Leaving out the divergent $\mathbf Q=0$ term of a periodic exchange sum costs an energy of order $1/N$ on an $N\times N\times N$ mesh. Standard corrections remove that order and leave

$$\Delta E\simeq-\frac{4\pi e^2}{V}K,$$

where $\Delta E$ is the corrected minus the exact exchange energy per cell, $V\propto N^3$ is the supercell volume and $K$ is a constant fixed by the correction and the orbitals. The figure tests this formula for fcc helium with a lattice constant of 6 Å, modelled with free-atom Hartree–Fock orbitals whose overlap between sites is neglected. Correction A subtracts Carrier's auxiliary function, B that of Gygi and Baldereschi, and C the Madelung potential of the supercell.

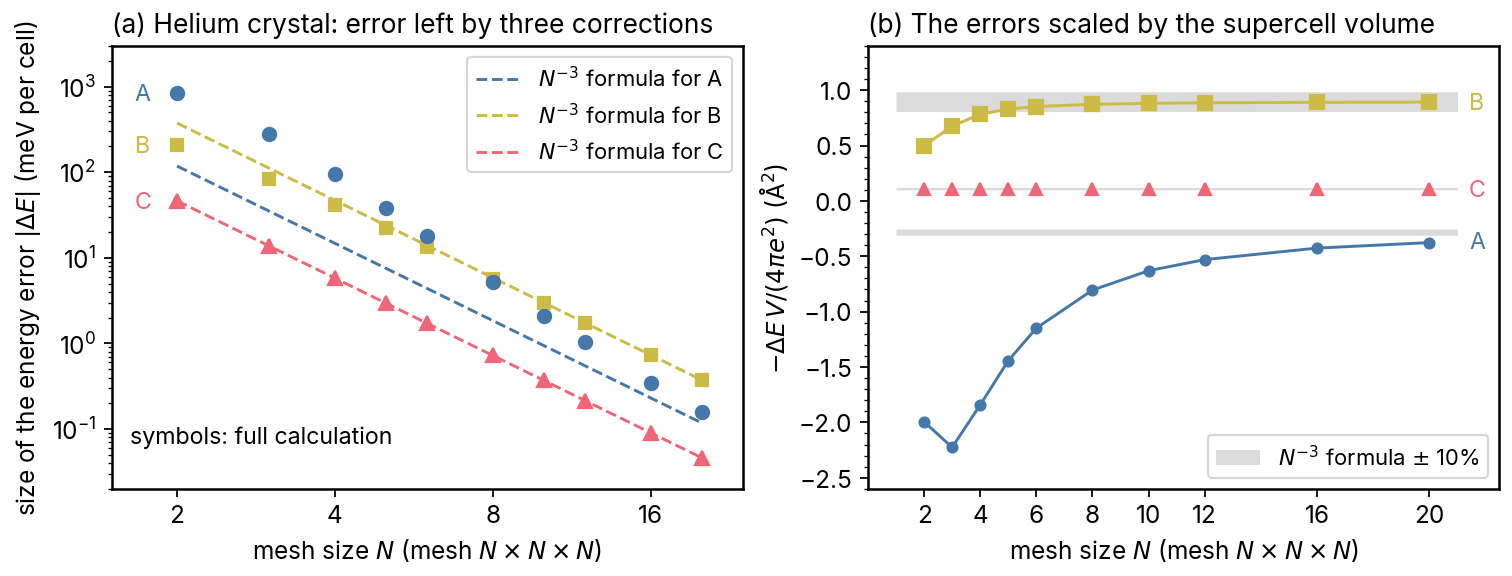

In panel (b) the formula predicts horizontal lines, and the grey bands allow it 10%. Series C lies on its line from the coarsest mesh onwards: spherical charges that do not overlap interact as points, so no higher power of $1/N$ is left. Series B enters its band at $N=5$ and stays there.

Series A is still outside at $N=20$. The next term in its error is of order $N^{-5}$, so the distance from the blue points to the centre of their band should shrink as $N^{-2}$. Compare that distance at $N=10$ and $N=20$: it falls by nearly the expected factor of four. At $N=20$ it is still about a third of $|K|$. To bring it down to a tenth, $N$ must grow by a factor of about $\sqrt{3.3}\approx1.8$, which puts the entry into the band between $N=35$ and $40$.

For this crystal, then, the 10% range begins at $N=2$ for C, at $N=5$ for B and, by extrapolation, near $N=37$ for A. The range says nothing about which error is smaller. At the right-hand end of panel (a), A has a smaller error than B, yet only B's error can be predicted to within 10% by the formula.